# Choosing a spin-orbit operator for a growing basis

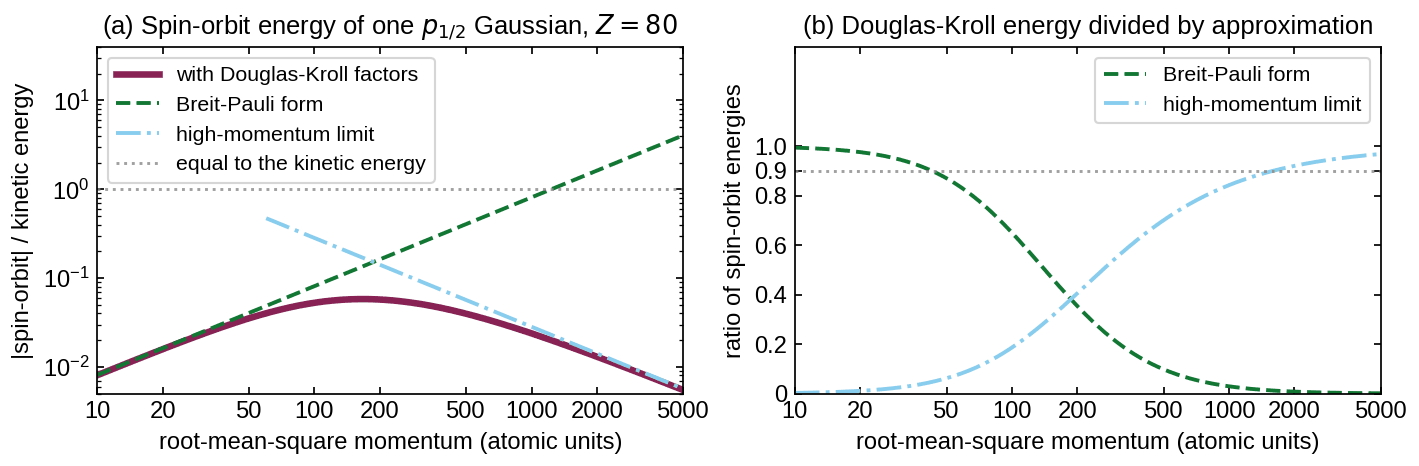

**Need.** A variational calculation for one electron at a point nucleus, $Z=80$, will keep adding tighter Gaussians. In $p_{1/2}$ states spin-orbit coupling lowers the energy. Choose an operator that passes two tests. For each Gaussian alone, the attraction must stay at least ten times smaller than the nonrelativistic kinetic energy. Mixing the Gaussians must not let the energy collapse.

**Find the hidden exponent.** Let the spin-orbit energy grow as $P^n$, with $P$ the root-mean-square momentum. The kinetic energy is $P^2/2$, so the slope in panel (a) is $n-2$.

- The green line climbs one decade per decade: $n=3$. Where it meets the dotted line, attraction has caught up with kinetic energy.
- The dark red curve bends over and approaches the light blue line, which falls one decade per decade: $n\to1$. The Douglas-Kroll factors cap the two momenta in the operator, removing two powers of $P$.

**Choice.** Take the Douglas-Kroll form. The dark red summit, at about 0.06, is the worst single Gaussian: its kinetic energy is 17 times the attraction, against the ten required.

Mixtures can exceed this curve, but a general bound, linear in mean momentum, rules out their collapse. Relativistic kinetic energy also grows only linearly, so using it requires a new check.